# How wrong is Redfield theory for a spin whose frequency jumps between two values?

## Question

The resonance frequency of a spin jumps at random between $\omega_0+D$ and $\omega_0-D$, with correlation time $\tau$. The case I have in mind is an electron spin in a silicon quantum dot, next to a single trap in the gate oxide that fills and empties.

Redfield theory gives me $1/T_2=D^2\tau$ under the condition $D\tau\ll1$, but that inequality does not tell me how wrong the answer is at a given $D\tau$. Can the error be calculated? Does it sit in the rate, in the amplitude, or in both? And would higher orders of perturbation theory rescue the result when $D\tau$ is not small?

## Answer

The model can be solved in closed form, so the error can be calculated. It is controlled by the Kubo number $K=D\tau$. For $K<1/2$ the transverse signal is a sum of two exponentials, and the slower one has the rate and amplitude

$$R=\frac{1-\sqrt{1-4\cdot K^2}}{2\tau}=D^2\tau\,(1+K^2+2\cdot K^4+\dots),\qquad A=1+K^2+3\cdot K^4+\dots$$

Redfield theory keeps the first term of each series. It therefore makes two errors, both $K^2$ to leading order: its rate is too small, and it misses the excess amplitude $A-1$, called the initial slip. The series for the rate converges for $K\le1/2$ and diverges for $K>1/2$, where the signal oscillates. Here is the derivation.

### 1. Premises and conventions

1. The spin is $1/2$, with Hamiltonian $H(t)=\hbar[\omega_0+\delta(t)]S_z$. Spin operators are dimensionless, and $\omega_0$, $\delta$ and $D>0$ are angular frequencies. There is no other interaction.
2. The offset $\delta(t)$ is a classical Markov process with the two values $\pm D$, a telegraph process. It jumps with the same rate $k$ in either direction, whatever the state of the spin.
3. The process is stationary, so each value has probability $1/2$.
4. At $t=0$ the spin is given a transverse polarisation that is independent of the noise.

An overbar denotes the average over noise histories. The probabilities $p_\pm$ of the two values obey $\dot p_\pm=-kp_\pm+kp_\mp$, so their difference decays at the rate $2k$. Define

$$\tau=\frac1{2k}.$$

With this convention the mean dwell time in either state is $1/k=2\tau$.

The mean of $\delta$ is $D(p_+-p_-)$, and by the Markov property the future depends on the past through the present value alone. Given the whole history up to a time $t'$, the mean at a later time $t$ is therefore

$$\mathrm E[\delta(t)\mid\text{history up to }t']=\delta(t')\,e^{-(t-t')/\tau}.\tag{1}$$

Multiply by $\delta(t')$, use $\delta^2=D^2$ and average. This gives the correlation function

$$C(t-t')=\overline{\delta(t)\delta(t')}=D^2e^{-|t-t'|/\tau},\tag{2}$$

which identifies $\tau$ as the correlation time.

Since $S_z$ commutes with $H$, the populations of the spin do not change, and the relaxation is pure dephasing. For one noise history, the commutator $[S_z,S_+]=S_+$ gives

$$\frac{d}{dt}\langle S_+\rangle=i[\omega_0+\delta(t)]\langle S_+\rangle .$$

In the frame rotating at $\omega_0$, the initial value of $\langle S_+\rangle$ is thus multiplied by

$$g(t)=\exp\left(i\int_0^t\delta(t')\,dt'\right).$$

By premise 4 the initial value factors out of the noise average, and the normalised signal is $G(t)=\overline{g(t)}$, with $G(0)=1$. It is real, because the histories $\delta$ and $-\delta$ are equally probable. It also obeys $|G|\le1$, because $|g|=1$.

### 2. The Redfield result, in three steps

Integrate $\dot g=i\delta g$ once and put the result back into the right-hand side:

$$\dot g(t)=i\delta(t)-\int_0^t\delta(t)\,\delta(t')\,g(t')\,dt'.$$

The first term averages to zero by premise 3, which leaves

$$\dot G(t)=-\int_0^t\overline{\delta(t)\,\delta(t')\,g(t')}\;dt'.\tag{3}$$

Nothing has been approximated so far. Redfield theory follows from (3) by three replacements.

- **(a) Factorisation.** Replace the average under the integral by $C(t-t')\,G(t')$.
- **(b) Locality in time.** Replace $G(t')$ by $G(t)$.
- **(c) Extension of the integral.** Let the time difference $t-t'$ run to infinity instead of stopping at $t$.

The result is $\dot G=-R_0G$. The Redfield rate and signal are

$$R_0=\int_0^\infty C(t')\,dt'=D^2\tau,\qquad G_0(t)=e^{-R_0t}.\tag{4}$$

### 3. The solution without approximation

For telegraph noise, step (a) is an identity. Both $\delta(t')$ and $g(t')$ are fixed by the history up to $t'$, so we may first average $\delta(t)$ at fixed history, using (1), and then average over the histories:

$$\overline{\delta(t)\,\delta(t')\,g(t')}=e^{-(t-t')/\tau}\;\overline{\delta(t')^2\,g(t')}=D^2e^{-(t-t')/\tau}\,G(t').$$

The last equality holds because $\delta^2$ has the same value in both states. Equation (3) becomes a closed equation with memory:

$$\dot G(t)=-D^2\int_0^te^{-(t-t')/\tau}\,G(t')\,dt'.\tag{5}$$

Differentiate it. The upper limit contributes $-D^2G$, and the exponential contributes $-\dot G/\tau$. The integral vanishes at $t=0$, which fixes the initial slope:

$$\ddot G+\frac{\dot G}{\tau}+D^2G=0,\qquad G(0)=1,\quad\dot G(0)=0.\tag{6}$$

The two-site exchange equations give an independent route to (6). Let $G_\pm$ be the contribution to $G$ from the histories with $\delta(t)=\pm D$. Precession and jumps give

$$\dot G_\pm=\pm iD\,G_\pm-kG_\pm+kG_\mp,\qquad G_\pm(0)=\tfrac12 .$$

The sum $G=G_++G_-$ and the difference $Y=G_+-G_-$ obey $\dot G=iDY$ and $\dot Y=iDG-Y/\tau$, with $Y(0)=0$. Eliminating $Y$ returns (6).

Now measure time in correlation times, $u=t/\tau$, and let a prime on a function mean $d/du$. Equation (6) reads

$$G''+G'+K^2G=0,\tag{7}$$

so $K$ is the single parameter of the problem. A trial solution $e^{-xu}$ requires

$$x(1-x)=K^2.\tag{8}$$

For $0<K<1/2$ there are two real positive roots, and their sum is 1. From here on $x$ denotes the smaller root:

$$x=\frac{1-s}{2},\qquad 1-x=\frac{1+s}{2},\qquad s=\sqrt{1-4\cdot K^2}.$$

The slow and fast decay rates are therefore

$$\boxed{R=\frac x\tau=\frac{1-\sqrt{1-4D^2\tau^2}}{2\tau}},\qquad R_{\mathrm f}=\frac1\tau-R.\tag{9}$$

Write the solution as a combination of the two exponentials whose coefficients add up to $G(0)=1$:

$$G=A\,e^{-xu}-(A-1)\,e^{-(1-x)u}.\tag{10}$$

The condition $G'(0)=0$ reads $Ax=(A-1)(1-x)$, and hence

$$\boxed{A=\frac{1-x}{1-2x}=\frac12\left(1+\frac1{\sqrt{1-4\cdot K^2}}\right)}.\tag{11}$$

Taking out the factor $e^{-u/2}$ gives an equivalent form:

$$G=e^{-u/2}\left[\cosh\frac{su}2+\frac1s\sinh\frac{su}2\right].\tag{12}$$

### 4. The error in the rate

At long times the first term of (10) dominates, so $R$ is the rate to compare with $R_0$. Since $R_0\tau=K^2$ and $R\tau=x$, equation (8) says that

$$\frac{R_0}{R}=1-x.$$

Define the relative error $\varepsilon$ with the true rate in the denominator. Then

$$\boxed{\varepsilon=\frac{R-R_0}{R}=x=K^2+K^4+2\cdot K^6+\dots}\tag{13}$$

The expansion follows by iterating (8) in the form $x=K^2+x^2$. With $R_0$ in the denominator the error is instead $x/(1-x)=K^2+2\cdot K^4+\dots$. **On either definition, the relative error is the squared Kubo number to leading order**, and the Redfield rate is too small.

Equation (13) also gives bounds that need no expansion. We have $x=K^2/(1-x)$, and $0<x\le1/2$ for $0<K\le1/2$. Hence

$$K^2<\varepsilon\le2\cdot K^2.$$

The function $x(1-x)$ increases on this interval. For a tolerance $\varepsilon_0\le1/2$, the requirement $\varepsilon\le\varepsilon_0$ is therefore equivalent to

$$D\tau\le\sqrt{\varepsilon_0(1-\varepsilon_0)}.\tag{14}$$

This is the quantitative replacement for $D\tau\ll1$.

To see which step causes the error, insert (10) into (5) and collect the terms proportional to $e^{-Rt}$. The remaining terms decay as $e^{-R_{\mathrm f}t}$ or $e^{-t/\tau}$, both of which are faster. One finds

$$R=D^2\int_0^\infty e^{-t'/\tau}\,e^{Rt'}\,dt'=\frac{D^2\tau}{1-R\tau}.$$

The factor $e^{Rt'}$ expresses that the slow component was larger a time $t'$ ago than it is now. Step (b) replaces this factor by 1, which turns $R$ into $R_0$. The whole error in the long-time rate thus comes from step (b).

### 5. Higher orders and their limit

The binomial series of the square root in (9) gives

$$R=D^2\tau\sum_{n=0}^\infty c_nK^{2n},\qquad c_n=\frac1{n+1}\binom{2n}{n}=1,\,1,\,2,\,5,\,14,\dots\tag{15}$$

The $c_n$ are the Catalan numbers. Inserting $x=\sum_n c_nK^{2n+2}$ into $x=K^2+x^2$ shows that they obey

$$c_0=1,\qquad c_n=\sum_{j=0}^{n-1}c_j\,c_{n-1-j}\quad(n\ge1).$$

This is the series that results from carrying the time-local perturbation theory to higher orders. To show it, define the instantaneous rate $\gamma(u)=-G'/G$. Then $\gamma'=-G''/G+\gamma^2$, and (7) becomes

$$\gamma'+\gamma=K^2+\gamma^2,\qquad\gamma(0)=0.$$

Expand $\gamma=\sum_{n\ge0}K^{2n+2}\gamma_n(u)$ and compare powers of $K^2$:

$$\gamma_0'+\gamma_0=1,\qquad\gamma_n'+\gamma_n=\sum_{j=0}^{n-1}\gamma_j\,\gamma_{n-1-j}.$$

With $\gamma_n(0)=0$, the first two solutions are

$$\gamma_0=1-e^{-u},\qquad\gamma_1=1-2u\,e^{-u}-e^{-2u}.\tag{16}$$

If the right-hand side of an equation $y'+y=f(u)$ tends to a constant, then $y$ tends to the same constant. By induction, the limits $\gamma_n(\infty)$ exist and obey the recursion of the $c_n$. The term of order $D^{2n+2}$ in the long-time rate is therefore $c_nK^{2n+2}/\tau$, as in (15).

The ratio of successive terms in (15) is

$$\frac{c_{n+1}}{c_n}K^2=\frac{2(2n+1)}{n+2}\,K^2\;\longrightarrow\;4\cdot K^2\qquad(n\to\infty).$$

By the ratio test, **the series converges for $K<1/2$ and diverges for $K>1/2$**. The limit is set by the branch point of the square root in (9), at which the slow and fast rates meet.

The boundary $K=1/2$ needs a separate argument. Put $b_n=4^{-n}\binom{2n}{n}$. Then $b_{n+1}=b_n(2n+1)/(2n+2)$, so $c_n4^{-n}=2(b_n-b_{n+1})$, and the sum telescopes:

$$\sum_{n=0}^{N-1}\frac{c_n}{4^n}=2(1-b_N).$$

Stirling's formula gives $b_N\sim1/\sqrt{\pi N}\to0$. The series therefore still converges at $K=1/2$, to $R=2R_0=1/(2\tau)$, with a remainder that falls as $N^{-1/2}$. All its terms are positive, so every truncation underestimates the rate throughout $0<K\le1/2$.

### 6. The initial slip

Equation (6) implies that the signal starts with zero slope,

$$G=1-\tfrac12D^2t^2+\dots,$$

whereas the Redfield signal starts as $1-R_0t$. In (10) it is the fast exponential that cancels the initial slope of the slow one. Once the fast term has died away, what remains is $Ae^{-Rt}$, which extrapolates back to $A$ at $t=0$ and not to 1. Expanding (11) gives the slip:

$$\boxed{A-1=\frac{x}{1-2x}=K^2+3\cdot K^4+10\cdot K^6+\dots}\tag{17}$$

The value $A>1$ does not conflict with $|G|\le1$, because $A$ is the intercept of an extrapolation and not a value of the signal.

The slip can also be read as a delay. Write $Ae^{-Rt}=e^{-R(t-t_{\mathrm s})}$, with $t_{\mathrm s}=\tau\ln A/x$. Both $\ln A$ and $x$ equal $K^2$ to leading order, so $t_{\mathrm s}\to\tau$ as $K\to0$. The exponential decay starts one correlation time late.

To find which step loses the slip, keep (a) and (b) but omit (c). The rate is then $K^2\gamma_0(u)$, and integration gives

$$G_1=\exp\left[-K^2\left(u-1+e^{-u}\right)\right].\tag{18}$$

At long times $G_1$ approaches $e^{K^2}e^{-R_0t}$. Its amplitude $e^{K^2}=1+K^2+\tfrac12\cdot K^4+\dots$ agrees with $A$ through order $K^2$, while its rate is still $R_0$. So step (c) loses the leading slip, and undoing that step does nothing for the long-time rate.

The same reasoning checks the next order. Since $\ln G=-\int_0^u\gamma\,dv$ approaches $\ln A-xu$, the functions (16) give

$$\ln A=\int_0^\infty(x-\gamma)\,du=K^2\int_0^\infty e^{-u}du+K^4\int_0^\infty\left(2ue^{-u}+e^{-2u}\right)du+\dots$$

This equals $K^2+\tfrac52\cdot K^4+\dots$, which is the logarithm of $1+K^2+3\cdot K^4+\dots$, in agreement with (17).

How far does the leading estimate $K^2$ describe the two errors? The plot shows the rate error $\varepsilon$ of (13) and the slip $A-1$ of (17) against $K$ on logarithmic axes: both follow $K^2$ at small $K$ and rise above it as $K$ grows, the slip more quickly. The rate error stays between $K^2$ and $2\cdot K^2$ and approaches $1/2$ as $K\to1/2$, whereas the slip diverges there.

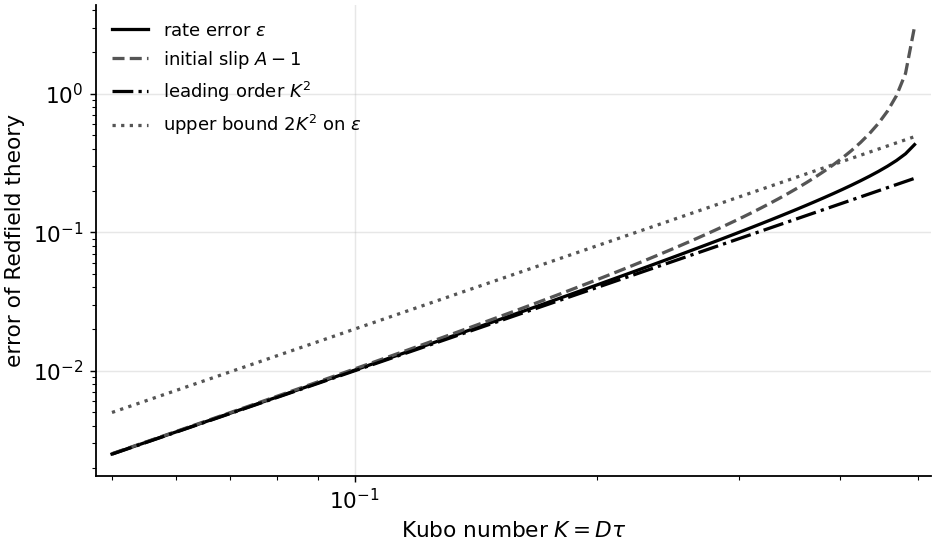

### 7. The error in the whole signal

The slip raises the true signal above the Redfield curve, and the larger rate lowers it. Their combined effect can be bounded for all times at once.

Let $\Delta=G-G_0$, with $G_0=e^{-K^2u}$. Substitution into (7) gives

$$\Delta''+\Delta'+K^2\Delta=-K^4e^{-K^2u},\qquad\Delta(0)=0,\quad\Delta'(0)=K^2.$$

The solution of the homogeneous equation with $h(0)=0$ and $h'(0)=1$ is

$$h(u)=\frac2s\,e^{-u/2}\sinh\frac{su}2,$$

with the limit $ue^{-u/2}$ at $s=0$. By variation of constants,

$$\Delta(u)=K^2h(u)-K^4\int_0^uh(u-v)\,e^{-K^2v}\,dv.\tag{19}$$

For $0<K\le1/2$ we have $0\le s<1$. Because $\sinh z/z$ increases with $z\ge0$, the function $h$ cannot exceed its value at $s=1$, so $0\le h\le1-e^{-u}<1$. The first term of (19) then lies between 0 and $K^2$. So does the term subtracted from it, because the integral is less than $\int_0^\infty e^{-K^2v}dv=1/K^2$. It follows that

$$\boxed{|G(t)-G_0(t)|<K^2\quad\text{for all }t\ge0,\quad0<K\le\tfrac12.}\tag{20}$$

The coefficient 1 in this bound cannot be lowered. At fixed $u$ and $K\to0$, equation (19) gives $\Delta/K^2\to1-e^{-u}$, which comes arbitrarily close to 1 for large $u$.

The bound concerns the absolute error. For the ratio of the signals, drop the fast term of (10) and use $x-K^2=x^2$:

$$\frac{G}{G_0}\simeq A\,e^{-x^2u}.$$

This ratio tends to zero, so Redfield theory overestimates the far tail by an unbounded factor. The ratio passes through 1 at

$$t_\times\simeq\frac{\tau\ln A}{x^2},\tag{21}$$

which is $\tau/K^2=1/R_0$ to leading order in $K$. The two errors thus cancel after about one Redfield decay time.

They also cancel in the area under the signal. For any $K>0$ both roots of (8) have positive real parts, so $G$ and $\dot G$ vanish at infinity. Integrating (6) from zero to infinity then gives $-1/\tau+D^2\int_0^\infty G\,dt=0$, or

$$\int_0^\infty G(t)\,dt=\frac1{D^2\tau}=\frac1{R_0}.\tag{22}$$

The definition of $T_2$ therefore matters. If $T_2$ means the area under the normalised signal, the Redfield value is exact in this model. If it means the time constant of the tail, the error is that of (13).

### 8. At and beyond $K=1/2$

As $K\to1/2$ from below, the amplitude $A$ diverges, but the two terms of (10) combine to a finite result. The limit $s\to0$ of (12) is

$$G=\left(1+\frac u2\right)e^{-u/2}.$$

For $K>1/2$, put $s=iw$ with $w=\sqrt{4\cdot K^2-1}$. Then (12) becomes

$$G=e^{-u/2}\left[\cos\frac{wu}2+\frac1w\sin\frac{wu}2\right].\tag{23}$$

The envelope decays at the jump rate $1/(2\tau)=k$, which is independent of $D$ and falls as $\tau$ grows. The Redfield rate $D^2\tau$ has the opposite dependence on $\tau$.

The signal now changes sign. Its first zero is at

$$u_0=\frac2w\left(\pi-\arctan w\right),$$

where $\gamma=-G'/G$ has a pole. A solution of $G'=-\gamma G$ with finite real $\gamma$ is the exponential of a real number and stays positive. No finite order of the time-local expansion can therefore reproduce the change of sign. Higher orders improve the long-time rate up to $K=1/2$, and beyond that point the signal is given by (23).

### 9. Numerical illustration: a spin next to an oxide trap

Take a model of your quantum dot that obeys premises 1 to 4, with two assumed parameters. The charge of the trap changes the resonance frequency of the spin by an assumed $\Delta f$ = 200 kHz. The trap stays full, and stays empty, for the same assumed mean dwell time $t_{\mathrm d}$ = 1 µs. The results below belong to this model and are not properties of a real device.

The two angular frequencies differ by $2D=2\pi\Delta f$, and the dwell time is $2\tau$. Hence

- $D=\pi\Delta f$ = 6.28 × 10⁵ rad/s,
- $\tau=t_{\mathrm d}/2$ = 0.500 µs,
- $K$ = 0.314 and $K^2$ = 0.0987.

Since $K<1/2$, the series (15) converges. Its partial sums compare with (9) as follows.

| Rate used | Decay time (µs) | Shortfall of the rate (% of $R$) |
|---|---|---|
| Redfield, $R_0$ | 5.07 | 11.1 |
| $R_0(1+K^2)$ | 4.61 | 2.33 |
| $R_0(1+K^2+2\cdot K^4)$ | 4.53 | 0.596 |
| Closed form, $R$ | 4.50 | 0 |

The Redfield error of 11.1 % lies above the leading estimate $K^2$ = 9.87 % and below twice that value, as Section 4 requires. The slow component has the amplitude $A$ = 1.143, a slip of 14.3 %. The fast component decays with the time constant $1/R_{\mathrm f}$ = 0.562 µs.

The signals themselves, from (10), (4) and (18), are:

| $t/\tau$ | True signal $G$ | Redfield $G_0$ | Without step (c), $G_1$ | Slow term $Ae^{-Rt}$ |
|---|---|---|---|---|
| 0 | 1 | 1 | 1 | 1.1427 |
| 1 | 0.9640 | 0.9060 | 0.9643 | 1.0226 |
| 4 | 0.7289 | 0.6738 | 0.7424 | 0.7329 |
| 10 | 0.3765 | 0.3727 | 0.4114 | 0.3765 |
| 40 | 0.0135 | 0.0193 | 0.0213 | 0.0135 |

At $t=\tau$ the function $G_1$ is closer to the true signal than $G_0$ is, because it contains the leading slip. At $t=40\tau$ it is further away, because it has the raised amplitude without the raised rate.

The true signal exceeds the Redfield curve by at most 0.0702, at $t$ = 1.03 µs, which is within the bound $K^2$ of (20). The curves cross at 5.41 µs, and the estimate (21) gives 5.41 µs. By $t=40\tau$ the true signal has fallen to 69.8 % of the Redfield prediction.

Suppose that you know $D$ and use the decay rate $R$ of the tail to infer the dwell time of the trap. The Redfield formula gives $2R/D^2$ = 1.12 µs. Solving (8) for $\tau$ instead gives

$$t_{\mathrm d}=\frac{2R}{D^2+R^2},$$

which returns the assumed 1 µs.

At this frequency shift, (14) shows that the Redfield rate is accurate to 1 % for dwell times up to 0.317 µs. The perturbation series converges for dwell times up to $1/D$ = 1.59 µs, and for a slower trap the signal oscillates according to (23).